Lecturer: Here is the problem. An implant has left an amorphous layer on a crystalline substrate, and a laser pulse heats it. We describe as-implanted, unrelaxed amorphous silicon by a model with three phases: crystal (c), amorphous solid (a) and liquid (l). Its parameters are assumed round values, so the results are those of the model.

The crystal melts at an assumed Tm = 1700 K with an assumed latent heat L = 50 kJ/mol. The amorphous solid exceeds the crystal in enthalpy by an assumed ΔHac = 15 kJ/mol and in entropy by an assumed ΔSac = 2 J/(mol K).

(a) Find the temperature Tal at which the amorphous solid and the liquid have equal free energy, and the heat of melting there.

(b) Find the condition for Tal < Tm, and order the three free energies at T₁ = 1500 K.

(c) A prior anneal relaxes the amorphous solid, lowering its enthalpy by an assumed δH = 3 kJ/mol and its entropy by an assumed δS = 0.5 J/(mol K). Find the shift of Tal.

(d) The unrelaxed layer is d = 100 nm thick and starts at T₀ = 300 K. All phases have an assumed molar volume Vm = 12 cm³/mol and an assumed heat capacity Cp = 25 J/(mol K). Treating the layer as uniform in temperature and free of heat loss, find the absorbed energy per area that melts it, and the state it reaches if the melt then crystallises.

(e) Repeat (a) with the heat capacity of the liquid raised above that of the two solids by an assumed ΔCp = 3 J/(mol K).

Student: Those data refer to no particular temperature, apart from L. What lets me use them at a Tal that I don't know yet?

Lecturer: The premises, of which there are three. First, the pressure is fixed and the phases are bulk phases of one component, with no contribution from implanted atoms, interfaces or stress. Second, the amorphous solid neither relaxes nor crystallises during the pulse, and the melt does not crystallise before melting is complete. Third, in parts (a) to (d) the enthalpy and entropy differences between the phases are independent of temperature.

As for notation, T is the absolute temperature, and H, S and G = H − TS are the molar enthalpy, entropy and Gibbs free energy. A pair of letters means the first phase minus the second, so ΔGla is G of the liquid minus G of the amorphous solid.

Student: I object to the third premise. Enthalpy and entropy both grow as the layer heats up.

Lecturer: They do, but the premise concerns their differences. At fixed pressure dH/dT = Cp and dS/dT = Cp/T for each phase. The differences are therefore constant when the phases have the same heat capacity, as they do in part (d). Part (e) lifts that premise.

Student: Then I object to using G at all. The amorphous solid is not the equilibrium phase. Why should its free energy decide anything?

Lecturer: The second premise holds its structure fixed, and we take it to be in thermal equilibrium within that structure, so it has a definite H and S at each T. Now let dn moles pass from amorphous solid to liquid, in contact with surroundings at temperature T. The material gains entropy ΔSla dn. It draws the heat ΔHla dn from the surroundings, which lose entropy ΔHla dn/T. The total entropy change is

dStotal = (ΔSla − ΔHla/T) dn = −ΔGla dn/T.

By the second law, melting can proceed where ΔGla < 0 and is forbidden where ΔGla > 0. The argument compares two states, and it does not require either to be the lowest. The temperature at which ΔGla = 0 is what we call the melting temperature of the amorphous phase.

Student: But none of the data compares the liquid with the amorphous solid. I don't even have the entropy of the liquid.

Lecturer: Use the crystal as the common reference. Crystal and liquid coexist at Tm, so ΔGlc = L − Tm ΔSlc vanishes there. That fixes

ΔSlc = L/Tm = (50 kJ/mol)/(1700 K) = 29.41 J/(mol K).

With constant differences, the two free energies measured from the crystal are straight lines in T:

ΔGlc = L − T L/Tm,   (1)

ΔGac = ΔHac − T ΔSac.   (2)

Subtract (2) from (1), and the crystal drops out:

ΔGla = (L − ΔHac) − T (L/Tm − ΔSac).   (3)

The two brackets are ΔHla = L − ΔHac and ΔSla = L/Tm − ΔSac. Setting (3) to zero gives

Tal = ΔHla/ΔSla = (L − ΔHac)/(L/Tm − ΔSac).   (4)

Student: A crossing of two lines need not be a melting point. The liquid could be on the wrong side of it.

Lecturer: That puts conditions on the data. Using (4), write (3) as

ΔGla = ΔSla (Tal − T).   (5)

The liquid is the lower phase above the crossing if ΔSla > 0, and the crossing then lies at a positive temperature if ΔHla > 0. Check both.

Student: I get

ΔHla = 50 kJ/mol − 15 kJ/mol = 35 kJ/mol,

ΔSla = 29.41 J/(mol K) − 2 J/(mol K) = 27.41 J/(mol K).

Both are positive. The joules and moles cancel in the quotient, leaving

Tal = (35000 J/mol)/(27.41 J/(mol K)) = 1277 K.

The heat of melting is ΔHla, which is 70 percent of L. But ΔSac is less than a tenth of L/Tm. Why not drop it and scale Tm by the ratio of the latent heats?

Lecturer: That would give T* = Tm (1 − ΔHac/L) = 1190 K. Dividing the numerator and denominator of (4) by L/Tm shows what is lost:

Tal = T*/(1 − Tm ΔSac/L).

Here Tm ΔSac/L = 0.068, and your estimate is too low by 87 K. The two excesses act in opposite directions. Excess enthalpy raises the free energy of the amorphous solid and lowers Tal, while excess entropy lowers that free energy and raises Tal. Differentiating (4) gives

∂Tal/∂ΔHac = −1/ΔSla,   ∂Tal/∂ΔSac = Tal/ΔSla.   (6)

Each additional 1 kJ/mol of stored enthalpy, at fixed entropy, lowers Tal by 36.5 K.

Student: If they act in opposite directions, then nothing so far guarantees that the amorphous solid melts below the crystal.

Lecturer: That is part (b). At Tm the liquid and the crystal have the same free energy, so ΔGla(Tm) = −ΔGac(Tm). Put this into (5):

Tm − Tal = ΔGac(Tm)/ΔSla = (ΔHac − Tm ΔSac)/ΔSla.   (7)

With ΔSla > 0, the statement Tal < Tm is equivalent to ΔHac > Tm ΔSac. In words, the amorphous solid must lie above the crystal in free energy at Tm. For our data Tm ΔSac = 3.40 kJ/mol, so ΔGac(Tm) = 11.6 kJ/mol and

Tm − Tal = (11600 J/mol)/(27.41 J/(mol K)) = 423 K.

Student: Then at T₁ you melt a solid into a liquid that is below its own freezing point. That sounds like a contradiction.

Lecturer: Evaluate (1) and (2) at T₁ = 1500 K. They give ΔGlc = 5.88 kJ/mol and ΔGac = 12 kJ/mol. The crystal is lowest, the liquid is next, and the amorphous solid is highest. By (1) and (5), this order holds throughout Tal < T < Tm. Melting the amorphous solid lowers G by 6.12 kJ/mol at T₁, and crystallising the resulting liquid lowers it by a further 5.88 kJ/mol. Both steps obey the second law. The melt is an undercooled liquid, metastable with respect to the crystal.

Temperature decides the order of the phases, as you can see by plotting (1) and (2) with the crystal as zero, for L = 50 kJ/mol, ΔHac = 15 kJ/mol and ΔSac = 2 J/(mol K). The liquid's line falls steeply, crossing that of the amorphous solid at Tal = 1277 K and reaching that of the crystal only at Tm = 1700 K. Between these two crossings the liquid lies below the amorphous solid but above the crystal.

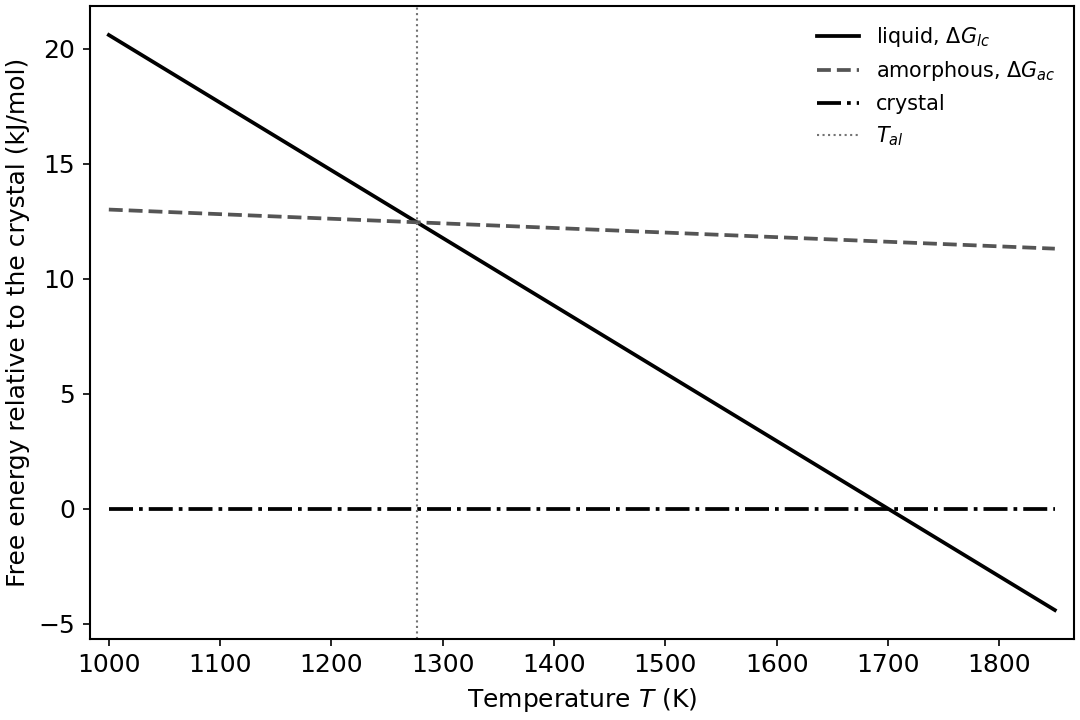

Student: And the amorphous solid could go straight to the crystal, without melting.

Lecturer: Thermodynamically it could. Since ΔSac is positive, ΔGac grows on cooling from its positive value at Tm, so it is positive at every lower temperature. The free energies contain no rates, and this is why we need the second premise. Equation (4) is the melting temperature of whatever amorphous material survives the heating.

Student: Now part (c). Relaxation lowers both the enthalpy and the entropy. By (6) one change raises Tal and the other lowers it, so I can't tell the sign.

Lecturer: Replace ΔHac by ΔHac − δH and ΔSac by ΔSac − δS in (4). The relaxed solid melts at

Tal′ = (ΔHla + δH)/(ΔSla + δS).

Subtract Tal and use ΔHla = Tal ΔSla:

Tal′ − Tal = (δH − Tal δS)/(ΔSla + δS).   (8)

The numerator is the amount by which relaxation lowers the free energy of the amorphous solid at Tal. As long as the denominator is positive, a relaxation that lowers this free energy raises the melting temperature.

Student: The numerator is 3 kJ/mol − 0.638 kJ/mol = 2.36 kJ/mol, and the denominator is 27.91 J/(mol K). The shift is 84.6 K upward, to Tal′ = 1361 K. So the amorphous phase has no single melting temperature.

Lecturer: It has one for each structural state, and in this model the as-implanted state melts below the relaxed one. For part (d), take melting to occur at the crossing, with no superheating. The amount of material per area is

n = d/Vm = (100 nm)/(12 cm³/mol) = 0.00833 mol/m².

At fixed pressure the absorbed heat equals the rise in enthalpy. We warm the solid from T₀ to Tal and then melt it, so the energy per area is

E = n [Cp (Tal − T₀) + ΔHla].   (9)

The warming takes 24.4 kJ/mol and the melting takes 35 kJ/mol. Hence

E = (0.00833 mol/m²) × (59.4 kJ/mol) = 495 J/m² = 49.5 mJ/cm².

A crystalline layer of the same thickness needs n [Cp (Tm − T₀) + L] = 70.8 mJ/cm². The difference is n [Cp (Tm − Tal) + ΔHac] = 21.3 mJ/cm². Its first term is the warming that is no longer needed, and its second is the enthalpy already stored in the amorphous layer.

Student: I pay ΔHla to melt the layer, and I get the larger amount L back when it crystallises. Where does the extra heat come from?

Lecturer: The sequence starts with amorphous solid and ends with crystal, so it is not a cycle. The surplus L − ΔHla is ΔHac, the stored enthalpy. With no heat loss, the heat released by crystallisation warms the layer. Suppose it ends at Tm with a fraction x crystallised. Enthalpy is a state function, so we may first warm the liquid from Tal to Tm and then freeze that fraction. The total enthalpy change is zero:

Cp (Tm − Tal) − x L = 0,

x = Cp (Tm − Tal)/L = (10.6 kJ/mol)/(50 kJ/mol) = 0.212.   (10)

This lies between 0 and 1, which confirms that the final state is a mixture of crystal and liquid at Tm. Along the same path the entropy changes by Cp ln(Tm/Tal) − x L/Tm = 0.93 J/(mol K). That is positive, as the second law requires. To finish the solidification at Tm, the heat n (1 − x) L = 32.9 mJ/cm² has to be removed from the layer.

Student: I still distrust the third premise. You carried the liquid's straight line 423 K below the point where it was fixed.

Lecturer: Part (e) measures the effect of that. Give the liquid the extra heat capacity ΔCp, keep L and Tm, and integrate dH/dT and dS/dT from Tm:

ΔHlc = L + ΔCp (T − Tm),

ΔSlc = L/Tm + ΔCp ln(T/Tm).

The two solids still share one heat capacity, so (2) stands. Form ΔHlc − T ΔSlc and subtract (2). With Tal and ΔSla denoting the constants of part (a), the result is

ΔGla = ΔSla (Tal − T) − ΔCp φ(T),   (11)

φ(T) = Tm − T − T ln(Tm/T).

The function φ vanishes at Tm, and its derivative −ln(Tm/T) is negative below Tm, so φ is positive there. For positive ΔCp, then, ΔGla is already negative at Tal, and the crossing moves down. Put T = Tal + δT in (11) and keep the first order in ΔCp:

δT = −ΔCp φ(Tal)/ΔSla.   (12)

With φ(Tal) = 57.7 K,

δT = −(3 J/(mol K)) × (57.7 K)/(27.41 J/(mol K)) = −6.3 K.

Student: That is one more approximation, and a curved function could have a second zero.

Lecturer: Then work with (11) itself. Its slope is −ΔSla + ΔCp ln(Tm/T). Between T₀ and Tm the second term is largest at T₀, where it is 5.20 J/(mol K), less than ΔSla. So ΔGla falls throughout that interval and has a single zero in it. Solving numerically puts the zero at 1270 K, a shift of −6.5 K. By (6), raising ΔHac by 0.18 kJ/mol would lower the crossing by the same amount.

The unrelaxed amorphous solid of this model therefore melts at 1277 K with equal heat capacities and at 1270 K with the assumed ΔCp, that is, 423 K and 430 K below the crystal.